\section*{Zero-bias detectivity from the resistance--area product}

\subsection*{1. Result and conventions}

A photodiode held at zero bias and limited by its thermal noise has the specific detectivity
\begin{equation}
D^*=\frac{q\eta\lambda}{hc}\sqrt{\frac{R_0A}{4kT}} .
\label{eq:main}
\end{equation}
If the diode is ideal with saturation current density $J_0$, then
\begin{equation}
R_0A=\frac{kT}{qJ_0},\qquad
D^*=\frac{\eta\lambda}{2hc}\sqrt{\frac{q}{J_0}} .
\label{eq:ideal}
\end{equation}

Conventions:
\begin{itemize}
\item $q>0$ is the elementary charge, $k$ the Boltzmann constant, $T$ the absolute temperature, $\lambda$ the vacuum wavelength.
\item $V>0$ is forward bias. Forward current is positive, so photocurrent is negative in the diode law. Signal currents are quoted by magnitude.
\item $A$ is both the junction area and the area that receives the light.
\item $\eta$ is the number of elementary charges delivered to the external circuit per photon incident on $A$.
\item Noise spectra are one-sided: a current noise density $S_I(f)$ gives the variance $\int_0^\infty S_I\,df$.
\item Modulated signals and noise are both measured by rms values.
\item The noise-equivalent power, NEP, is the rms optical power whose rms signal current equals the rms noise current in the bandwidth $\Delta f$. The detectivity is
\begin{equation}
D^*=\frac{\sqrt{A\,\Delta f}}{\mathrm{NEP}} .
\label{eq:def}
\end{equation}
\end{itemize}

\subsection*{2. Premises}

\begin{enumerate}
\item The readout holds the diode at $V=0$ and adds no noise.
\item Without signal, the diode and its surroundings are in thermal equilibrium at $T$.
\item The current--voltage curve is differentiable at $V=0$ with finite positive slope $1/R_0$.
\item In the measurement band, the small-signal conductance, the noise density and the optical response keep their low-frequency values.
\item The photocurrent is proportional to the optical power and adds to the dark current.
\item The shot noise of the photocurrent is left out. Section 7 puts it back and yields the condition for this step.
\end{enumerate}
The ideal diode law is a further premise. It enters in Section 6, and equation (\ref{eq:main}) does not need it.

\subsection*{3. Signal current}

One photon carries the energy $hc/\lambda$. Monochromatic power $P$ therefore brings photons at the rate
\begin{equation}
\dot N=\frac{P}{hc/\lambda}=\frac{\lambda P}{hc} .
\end{equation}
Each photon contributes $\eta$ elementary charges on average, so
\begin{equation}
I_s=q\eta\dot N=\mathcal R P,\qquad
\mathcal R=\frac{q\eta\lambda}{hc} .
\label{eq:resp}
\end{equation}
The relation is linear. The same factor $\mathcal R$ thus connects the rms value of a modulated power with the rms value of its current.

\subsection*{4. Thermal noise current}

The noise density follows from equipartition. Disconnect the readout and place a large capacitor across the diode; let $C$ be the total capacitance. The capacitor stores $\frac12CV^2$, a quadratic energy in one degree of freedom. Equilibrium at $T$ gives
\begin{equation}
\frac12C\langle V^2\rangle=\frac12kT
\quad\Rightarrow\quad
\langle V^2\rangle=\frac{kT}{C} .
\label{eq:equi}
\end{equation}
The rms voltage tends to zero as $C$ grows. For large $C$ the diode therefore stays on the linear part of its curve and acts as the resistance $R_0$ in parallel with a noise current source $i_n$.

Current balance at the node reads
\begin{equation}
C\frac{dV}{dt}+\frac{V}{R_0}=i_n(t) .
\end{equation}
A Fourier component at frequency $f$ is multiplied by $R_0/(1+2\pi i fR_0C)$. Squaring the magnitude gives the voltage variance
\begin{equation}
\langle V^2\rangle=\int_0^\infty
\frac{S_I(f)\,R_0^2}{1+(2\pi fR_0C)^2}\,df .
\label{eq:vv}
\end{equation}
Set $u=2\pi fR_0C$. The argument of $S_I$ becomes $u/(2\pi R_0C)$, which tends to zero at fixed $u$ as $C\to\infty$. For bounded $S_I$, continuous at $f=0$, the leading term contains $S_I(0)$ alone:
\begin{equation}
\langle V^2\rangle\to
S_I(0)\,\frac{R_0^2}{2\pi R_0C}\int_0^\infty\frac{du}{1+u^2}
=S_I(0)\,\frac{R_0}{4C} .
\label{eq:lor}
\end{equation}
The last integral is $\pi/2$. Equating (\ref{eq:lor}) with (\ref{eq:equi}) removes $C$:
\begin{equation}
S_I(0)=\frac{4kT}{R_0} .
\label{eq:nyq}
\end{equation}
This is Nyquist's result for the zero-bias resistance. By premise 4 the density has this value throughout the band. Reconnecting the readout at $V=0$ sends the current of the same source into it. The rms noise current is
\begin{equation}
i_{\mathrm{rms}}=\sqrt{\frac{4kT\,\Delta f}{R_0}} .
\label{eq:irms}
\end{equation}

\subsection*{5. Detectivity}

Set the signal (\ref{eq:resp}) equal to the noise (\ref{eq:irms}):
\begin{equation}
\mathcal R\,\mathrm{NEP}=\sqrt{\frac{4kT\,\Delta f}{R_0}}
\quad\Rightarrow\quad
\mathrm{NEP}=\frac{hc}{q\eta\lambda}\sqrt{\frac{4kT\,\Delta f}{R_0}} .
\label{eq:nep}
\end{equation}
Insert this in the definition (\ref{eq:def}):
\begin{equation}
D^*=\frac{q\eta\lambda}{hc}\,
\sqrt{A\,\Delta f}\,\sqrt{\frac{R_0}{4kT\,\Delta f}}
=\frac{q\eta\lambda}{hc}\sqrt{\frac{R_0A}{4kT}} .
\end{equation}
The bandwidth cancels, and (\ref{eq:main}) is proved. Area and resistance enter through their product.

If the current density is the same everywhere on the junction, $I=AJ(V)$ and
\begin{equation}
\frac{1}{R_0}=A\left.\frac{dJ}{dV}\right|_{0}
\quad\Rightarrow\quad
R_0A=\left(\left.\frac{dJ}{dV}\right|_{0}\right)^{-1} .
\label{eq:r0a}
\end{equation}
Then $R_0A$ does not depend on pixel size. At equal $\eta$, $\lambda$ and $T$, neither does $D^*$.

\subsection*{6. Ideal diode}

\paragraph{Resistance--area product.}
Now add the premise
\begin{equation}
J(V)=J_0\left(e^{qV/kT}-1\right),\qquad J_0>0 .
\label{eq:diode}
\end{equation}
Its derivative is
\begin{equation}
\frac{dJ}{dV}=\frac{qJ_0}{kT}\,e^{qV/kT},
\qquad
\left.\frac{dJ}{dV}\right|_0=\frac{qJ_0}{kT} .
\end{equation}
Equation (\ref{eq:r0a}) gives $R_0A=kT/(qJ_0)$. Substitution in (\ref{eq:main}) yields
\begin{equation}
D^*=\frac{q\eta\lambda}{hc}\sqrt{\frac{1}{4kT}\,\frac{kT}{qJ_0}}
=\frac{\eta\lambda}{2hc}\sqrt{\frac{q}{J_0}} .
\end{equation}
The explicit temperature cancels. At fixed $\eta$ and $\lambda$, temperature acts on $D^*$ through $J_0(T)$. Reducing $J_0$ by a factor of 4 doubles $D^*$.

\paragraph{Check by counting charges.}
Write $I_0=AJ_0$. Read the two terms of (\ref{eq:diode}) as two opposite streams of elementary charges. At $V=0$ each stream carries the magnitude $I_0$, and the mean currents cancel. Assume that the streams are independent Poisson processes and that each transit is short compared with $1/f$. Schottky's theorem gives each stream the density $2qI_0$. Variances of independent streams add:
\begin{equation}
S_I=2qI_0+2qI_0=4qI_0 .
\label{eq:shot}
\end{equation}
Since $1/R_0=qI_0/(kT)$, the thermal expression gives
\begin{equation}
\frac{4kT}{R_0}=4kT\,\frac{qI_0}{kT}=4qI_0 .
\end{equation}
The two routes agree. They describe the same fluctuations, so their densities must not be added to each other.

\paragraph{Edge leakage.}
Let a square pixel of side $a$ have an additional ohmic edge conductance $g$ per unit length of perimeter, also at temperature $T$. The current is
\begin{equation}
I=a^2J_0\left(e^{qV/kT}-1\right)+4agV .
\end{equation}
Differentiate at $V=0$ and divide by $A=a^2$:
\begin{equation}
\frac{1}{R_0A}=\frac{qJ_0}{kT}+\frac{4g}{a} .
\label{eq:edge}
\end{equation}
For $g>0$, shrinking the pixel lowers $R_0A$. Equation (\ref{eq:main}) still holds with this product, because its proof used the total zero-bias slope. Equation (\ref{eq:ideal}) requires $g=0$.

\subsection*{7. Condition on the background}

Let a steady photon flux $\Phi_b$ per unit area arrive in excess of the equilibrium radiation. Assume Poisson arrivals, each photon yielding one collected charge with probability $\eta$, independently of the others. Random selection from a Poisson process leaves a Poisson process, here with rate $\eta\Phi_bA$. The photocurrent has magnitude
\begin{equation}
I_b=q\eta\Phi_bA
\end{equation}
and noise density $2qI_b$. With the diode still at $V=0$ and the dark streams unchanged,
\begin{equation}
S_I=\frac{4kT}{R_0}+2q^2\eta\Phi_bA .
\end{equation}
The responsivity is unchanged, and $D^*$ varies as $S_I^{-1/2}$. Hence
\begin{equation}
D_b^*=\frac{D^*}{\sqrt{1+q^2\eta\Phi_b\,R_0A/(2kT)}} .
\end{equation}
For the ideal diode, $R_0A=kT/(qJ_0)$ turns this into
\begin{equation}
D_b^*=\frac{D^*}{\sqrt{1+q\eta\Phi_b/(2J_0)}} .
\label{eq:bg}
\end{equation}
The thermal limit requires $q\eta\Phi_b\ll2J_0$. The two noise densities are equal at
\begin{equation}
\Phi_\times=\frac{2J_0}{q\eta} .
\label{eq:cross}
\end{equation}
The factor 2 arises because two dark streams fluctuate at zero bias, against one stream of photocharges. The mean photon flux of the signal itself counts towards $\Phi_b$ when premise 6 is checked.

\subsection*{8. Charge integration on the readout}

Let the silicon readout integrate the current for a time $\tau$ while holding $V=0$. Extend premise 4 to all frequencies that contribute to the integral below. Integration multiplies a Fourier component by
\begin{equation}
H(f)=\int_0^\tau e^{-2\pi ift}\,dt,\qquad
|H(f)|^2=\frac{\sin^2(\pi f\tau)}{(\pi f)^2} .
\end{equation}
With $x=\pi f\tau$, the variance of the noise charge is
\begin{equation}
\sigma_Q^2=S_I\int_0^\infty|H|^2\,df
=S_I\,\frac{\tau}{\pi}\int_0^\infty\frac{\sin^2x}{x^2}\,dx .
\end{equation}
Integrate by parts. The boundary term $-\sin^2x/x$ vanishes at both ends, and
\begin{equation}
\int_0^\infty\frac{\sin^2x}{x^2}\,dx
=\int_0^\infty\frac{\sin2x}{x}\,dx
=\int_0^\infty\frac{\sin y}{y}\,dy=\frac{\pi}{2} .
\end{equation}
Therefore
\begin{equation}
\sigma_Q^2=\frac{S_I\tau}{2}=\frac{2kT\tau}{R_0} .
\label{eq:charge}
\end{equation}
Comparison with $S_I\,\Delta f\,\tau^2$ shows that the integrator has the noise bandwidth $\Delta f=1/(2\tau)$.

A constant signal power $P$ deposits the charge $\mathcal RP\tau$. The mean dark charge is zero at $V=0$. The signal-to-noise ratio is
\begin{equation}
\mathrm{SNR}=\frac{\mathcal RP\tau}{\sqrt{2kT\tau/R_0}}
=\mathcal RP\sqrt{\frac{R_0\tau}{2kT}}
=D^*P\sqrt{\frac{2\tau}{A}} .
\label{eq:snr}
\end{equation}
The last step uses (\ref{eq:main}). The power for unit ratio is
\begin{equation}
P_1=\frac{1}{D^*}\sqrt{\frac{A}{2\tau}} .
\end{equation}
For the ideal diode, (\ref{eq:charge}) and $1/R_0=qI_0/(kT)$ give the noise in elementary charges:
\begin{equation}
\frac{\sigma_Q}{q}=\sqrt{\frac{2J_0A\tau}{q}} .
\label{eq:electrons}
\end{equation}
This is the standard deviation of the difference of two independent Poisson counts, each with mean $J_0A\tau/q$.

\subsection*{9. Numerical illustration}

\paragraph{Model.}
Take a model HgCdTe photodiode at 77 K with a cutoff wavelength $\lambda_c$ of 10 $\mu$m. Its quantum efficiency is assumed to be 0.7 for $\lambda\le\lambda_c$ and zero beyond. It obeys the ideal diode law with an assumed saturation current density of 0.1 A/m$^2$. The pixel is a square of side 30 $\mu$m, and the integration time is 1 ms. The results belong to this model.

For constant $\eta$, $D^*$ grows in proportion to $\lambda$ up to $\lambda_c$. The peak is at cutoff, where the photon energy is 124 meV.

\paragraph{Resistance and responsivity.}
The thermal voltage $kT/q$ is 6.64 mV. The model gives
\begin{itemize}
\item $R_0A$: 664 $\Omega\,$cm$^2$;
\item $R_0$ of the pixel: 7.37 × 10⁷ $\Omega$;
\item $\mathcal R$ at cutoff: 5.65 A/W.
\end{itemize}

\paragraph{Detectivity.}
Equation (\ref{eq:main}) gives a peak $D^*$ of 2.23 × 10¹² cm\,Hz$^{1/2}$\,W$^{-1}$. In a bandwidth of 1 Hz, the noise-equivalent power of the pixel is 1.35 × 10⁻¹⁵ W.

\paragraph{Integrated charge.}
Equation (\ref{eq:electrons}) gives an rms noise of 1060 elementary charges. A constant optical power of 3.01 × 10⁻¹⁴ W at cutoff gives unit signal-to-noise ratio.

\paragraph{Background.}
Equation (\ref{eq:cross}) puts equal thermal and photon noise at an excess flux of 1.78 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. For an assumed background flux of 10¹² cm$^{-2}$\,s$^{-1}$, equation (\ref{eq:bg}) multiplies $D^*$ by 0.9972. The loss is below one per cent, so the thermal limit describes this model pixel to that accuracy.

The detectivity $D_b^*$ leaves the thermal limit gradually as the background grows, and well above $\Phi_\times$ it falls as $\Phi_b^{-1/2}$. The figure shows equation (\ref{eq:bg}) for the model diode at cutoff, with $T$ = 77 K, $\lambda$ = 10 $\mu$m, $\eta$ = 0.7 and $J_0$ = 0.1 A/m$^2$ held fixed, together with the limits for thermal noise alone and photon noise alone. The two limits cross at $\Phi_\times$, where $D_b^*$ is 0.707 times its thermal value.

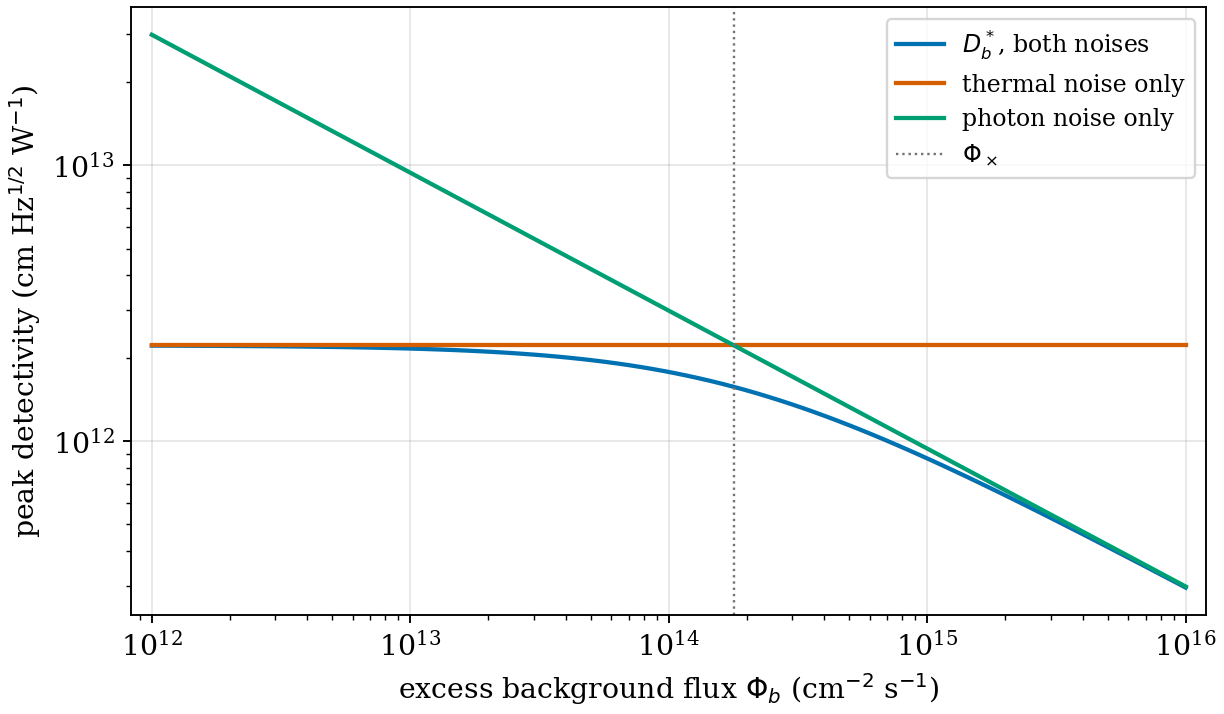

